# Slope of the saturation front as a measure of initial sticking

## Problem

An aminosilane vapour reacts with the SiO₂ wall of a circular hole that is closed at its floor. The pair is treated as a model system with an assumed initial sticking probability. The other data are set for the exercise, and the slope reading is made up.

| Quantity | Symbol | Value |
|---|---|---|
| Initial sticking probability (assumed) | $s_0$ | 10⁻⁵ |
| Hole radius | $R$ | 100 nm |
| Hole depth | $L$ | 1 mm |
| Depth at which the coverage is 1/2 | $z_h$ | 0.4 mm |
| Reading of the slope magnitude at half coverage | $S_r$ | 8.3 per mm |
| Relative standard uncertainty of $S_r$ | $\delta_S$ | 4 % |
| Relative standard uncertainty of $R$ | $\delta_R$ | 3 % |

The depth $z$ runs from the mouth, $z=0$, to the floor, $z=L$. The coverage $\theta$ is the fraction of reactive wall sites that are used up. The wall is bare at the start.

**Premises.**

- Molecules collide with the wall alone. Those that do not react leave it at once by the cosine law.
- A wall hit leads to irreversible uptake with probability $s_0(1-\theta)$.
- Axial transport is Knudsen diffusion, with a diffusivity that uptake leaves unchanged.
- The gas density is quasi-steady: its time derivative is dropped from the gas balance.
- The floor reflects molecules without uptake, and $R$ stays constant.

**Find**

1. the magnitude $S=|\partial\theta/\partial z|$ at $\theta=1/2$, and the effect of the floor and the state of the mouth;
2. the sticking probability that follows from the reading $S_r$, with its standard uncertainty;
3. the error in $s_0$ if the tangent is replaced by the secant between $\theta=3/4$ and $\theta=1/4$, and a formula that removes this error.

## Results

With the floor far ahead of the front,

$$
S=\frac{1}{R}\sqrt{\frac38\left(\ln 2-\frac12\right)s_0},
\qquad
s_0=\frac{8R^2S^2}{3\left(\ln 2-\frac12\right)} .
$$

The numerical factor is $SR/\sqrt{s_0}=$ 0.269.

1. The slope magnitude is 8.51 per mm.
2. The reading gives a sticking probability of 9.51 × 10⁻⁶, with a standard uncertainty of 9.5 × 10⁻⁷.
3. The secant, put into the tangent formula, gives 8.41 × 10⁻⁶, which is too low by 15.9 %.

## Solution

### Knudsen diffusivity

Let $\beta$ be the angle between a molecule's flight and the hole axis, and $\varphi$ the azimuth about that axis, measured from the inward wall normal. The cosine law gives the direction the weight $\pi^{-1}\sin^2\beta\cos\varphi\,d\beta\,d\varphi$. The flight crosses the circular section along a chord of length $2R\cos\varphi$, so its axial displacement is $2R\cos\varphi\cot\beta$. The mean square displacement is

$$
\langle(\Delta z)^2\rangle=\frac{4R^2}{\pi}\int_0^{\pi}\cos^2\beta\,d\beta\int_{-\pi/2}^{\pi/2}\cos^3\varphi\,d\varphi=\frac{8R^2}{3}.
$$

Let $n$ be the gas density and $\bar v$ the mean molecular speed. The wall receives $n\bar v/4$ hits per area and time. Per length of hole there are $2\pi R\,n\bar v/4$ hits per time on behalf of $\pi R^2n$ molecules, so each molecule hits the wall at the rate $\bar v/(2R)$. Successive displacements are independent and have zero mean, hence

$$
D=\frac12\cdot\frac{\bar v}{2R}\cdot\frac{8R^2}{3}=\frac23R\bar v .
$$

### Balances of gas and wall sites

In the quasi-steady state, the gas that diffusion brings to a slice of the hole equals the uptake on its wall:

$$
\pi R^2D\,\frac{\partial^2n}{\partial z^2}=2\pi R\,s_0(1-\theta)\frac{n\bar v}{4}.
$$

Inserting $D$ gives

$$
\frac{\partial^2n}{\partial z^2}=\kappa^2(1-\theta)n,\qquad \kappa^2=\frac{3s_0}{4R^2}.
$$

With $\sigma$ reactive sites per wall area, and one site used per molecule taken up, the coverage obeys

$$
\frac{\partial\theta}{\partial t}=k\,n(1-\theta),\qquad k=\frac{s_0\bar v}{4\sigma}.
$$

### An equation for the coverage alone

Define $u=-\ln(1-\theta)$, so that $\theta=1-e^{-u}$. The site balance becomes $\partial u/\partial t=kn$. Two derivatives in $z$ and the gas balance give

$$
\frac{\partial}{\partial t}\frac{\partial^2u}{\partial z^2}=k\frac{\partial^2n}{\partial z^2}=\kappa^2k(1-\theta)n=\kappa^2\frac{\partial\theta}{\partial t}.
$$

Both $u$ and $\theta$ vanish at the start. Integration over time therefore yields, at each later time,

$$
\frac{\partial^2u}{\partial z^2}=\kappa^2\left(1-e^{-u}\right).
$$

The quantities $n$, $\bar v$ and $\sigma$ have dropped out. They set when the front reaches a given depth, and the mouth density may vary in time.

The reflecting floor requires $\partial n/\partial z=0$ at $z=L$. Since $\partial u/\partial t=kn$ and $u$ starts at zero, $\partial u/\partial z=0$ there as well. The second derivative of $u$ is positive once gas has entered, so $u$ falls steadily from mouth to floor.

Multiply the equation by $\partial u/\partial z$ and integrate from the floor, where $u=u_L$:

$$
\frac12\left(\frac{\partial u}{\partial z}\right)^2=\kappa^2\left[g(u)-g(u_L)\right],\qquad g(u)=u+e^{-u}-1 .
$$

### Slope at half coverage

At $\theta=1/2$ one has $u=\ln2$ and $g=\ln2-\frac12$. Because $\partial\theta/\partial z=e^{-u}\,\partial u/\partial z$, the squared slope is

$$
\left(\frac{\partial\theta}{\partial z}\right)^2=\frac14\cdot2\kappa^2\left[\ln2-\frac12-g(u_L)\right]
=\frac{3s_0}{8R^2}\left[\ln2-\frac12-g(u_L)\right].
$$

With the floor far ahead, $u_L\to0$ and $g(u_L)\to0$, which proves the stated formula.

For the data, $R=$ 1.00 × 10⁻⁴ mm and $\sqrt{s_0}=$ 0.00316. The slope magnitude is 0.269 × 0.00316 / (1.00 × 10⁻⁴ mm) = 8.51 per mm. The length $1/\kappa$ is 0.0365 mm.

### Effect of the floor

Between $z_h$ and $L$, $u$ lies between 0 and $\ln2$. The function $1-e^{-u}$ is concave and so lies on or above its chord $u/(2\ln2)$ in this range. Hence

$$
\frac{\partial^2u}{\partial z^2}\ge q^2u,\qquad q=\frac{\kappa}{\sqrt{2\ln2}} .
$$

Compare $u$ with

$$
v(z)=\ln2\;\frac{\cosh q(L-z)}{\cosh q(L-z_h)},
$$

which satisfies $v''=q^2v$, $v(z_h)=\ln2$ and $v'(L)=0$. The difference $d=u-v$ obeys $d''\ge q^2d$, $d(z_h)=0$ and $d'(L)=0$. If $d$ were positive anywhere, it would have a positive maximum, and there $d''>0$. This contradicts a maximum inside the interval. At the floor, $d'=0$ with $d''>0$ would make $d$ larger just before the floor, again a contradiction. So $u\le v$, and

$$
u_L\le\frac{\ln2}{\cosh q(L-z_h)} .
$$

Since $g(u_L)\le u_L^2/2$, the floor lowers $S^2$ by a relative amount

$$
\varepsilon\le\frac{u_L^2}{2\left(\ln2-\frac12\right)} .
$$

Here $L-z_h=$ 0.600 mm, the bound on $u_L$ is 1.2 × 10⁻⁶, and the bound on $\varepsilon$ is 3.8 × 10⁻¹².

### State of the mouth

At $z_h$ the slope of $u$ has magnitude $2S\sqrt{1-\varepsilon}$, because $e^{-u}=1/2$ there. The curve $u(z)$ is convex and lies above its tangent at $z_h$, so the free fraction of sites at the mouth obeys

$$
1-\theta(0)\le\frac12\exp\left(-2Sz_h\sqrt{1-\varepsilon}\right).
$$

With the bound on $\varepsilon$ inserted, the right-hand side is 5.5 × 10⁻⁴. The mouth is saturated to within this fraction. The slope formula itself requires a point of half coverage and a small $g(u_L)$.

### Sticking probability from the reading

The reading, in the inverted formula, gives

$$
s_r=\frac{8R^2S_r^2}{3\left(\ln2-\frac12\right)} .
$$

The product $RS_r$ is (1.00 × 10⁻⁴ mm) × (8.3 per mm) = 8.30 × 10⁻⁴, a pure number, and $s_r=$ 9.51 × 10⁻⁶.

Both $R$ and $S_r$ enter squared. For independent errors, linear propagation gives

$$
\frac{\delta s_r}{s_r}=2\sqrt{\delta_S^2+\delta_R^2},
$$

which is 10 %. The standard uncertainty of $s_r$ is 9.5 × 10⁻⁷. The assumed $s_0$ differs from $s_r$ by less than this.

### Secant in place of the tangent

Let $w$ be the distance between the depths at which $\theta=3/4$ and $\theta=1/4$. The floor term $g(u_L)$ is dropped; at $\theta=1/4$, where $g$ is smallest in this range, it is at most a fraction 1.9 × 10⁻¹¹ of $g$. From the first integral,

$$
\kappa w=I,\qquad
I=\int_{1/4}^{3/4}\frac{d\theta}{(1-\theta)\sqrt{2\left[-\ln(1-\theta)-\theta\right]}} .
$$

Numerical integration gives $I=$ 1.755. For the data, $w=I/\kappa=$ 0.0641 mm, and the secant slope $1/(2w)$ is 7.80 per mm. This is smaller than the tangent slope. Put into the tangent formula, it returns 8.41 × 10⁻⁶ instead of 10⁻⁵.

Where does the front depart from its tangent, so that the secant gives a smaller slope? The depth is plotted against the coverage for $s_0=$ 10⁻⁵, $R=$ 100 nm and $z_h=$ 0.4 mm, with the floor term dropped; on these axes a smaller $|\partial\theta/\partial z|$ is a steeper line. Between the two ends of the secant, the departure is mainly on the low-coverage side, where the front reaches deeper than its tangent.

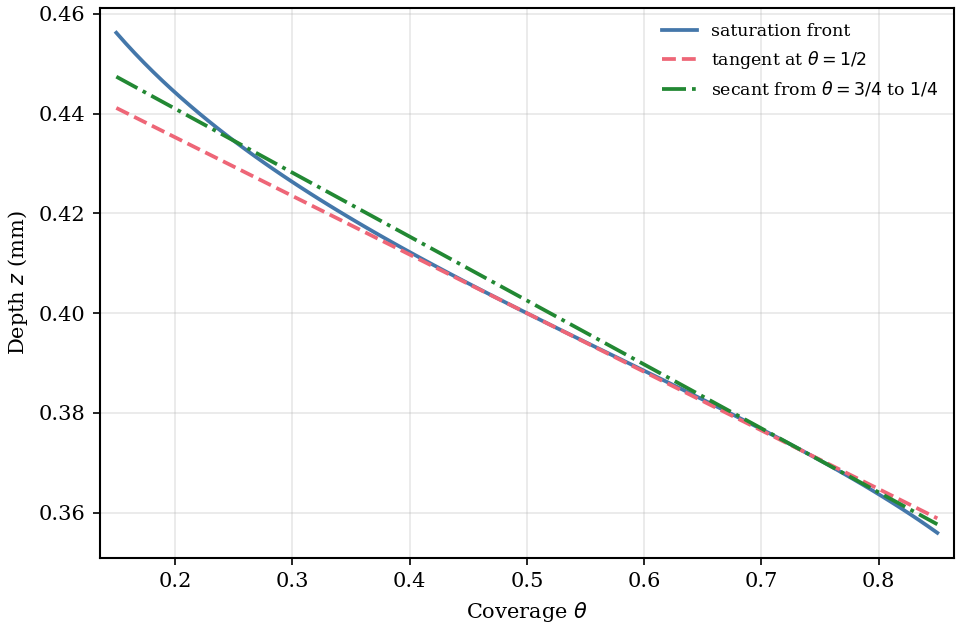

The error disappears when the distance is used with its own factor. From $\kappa=I/w$ and $\kappa^2=3s_0/(4R^2)$,

$$
s_0=\frac43\left(\frac{I\,R}{w}\right)^2 .
$$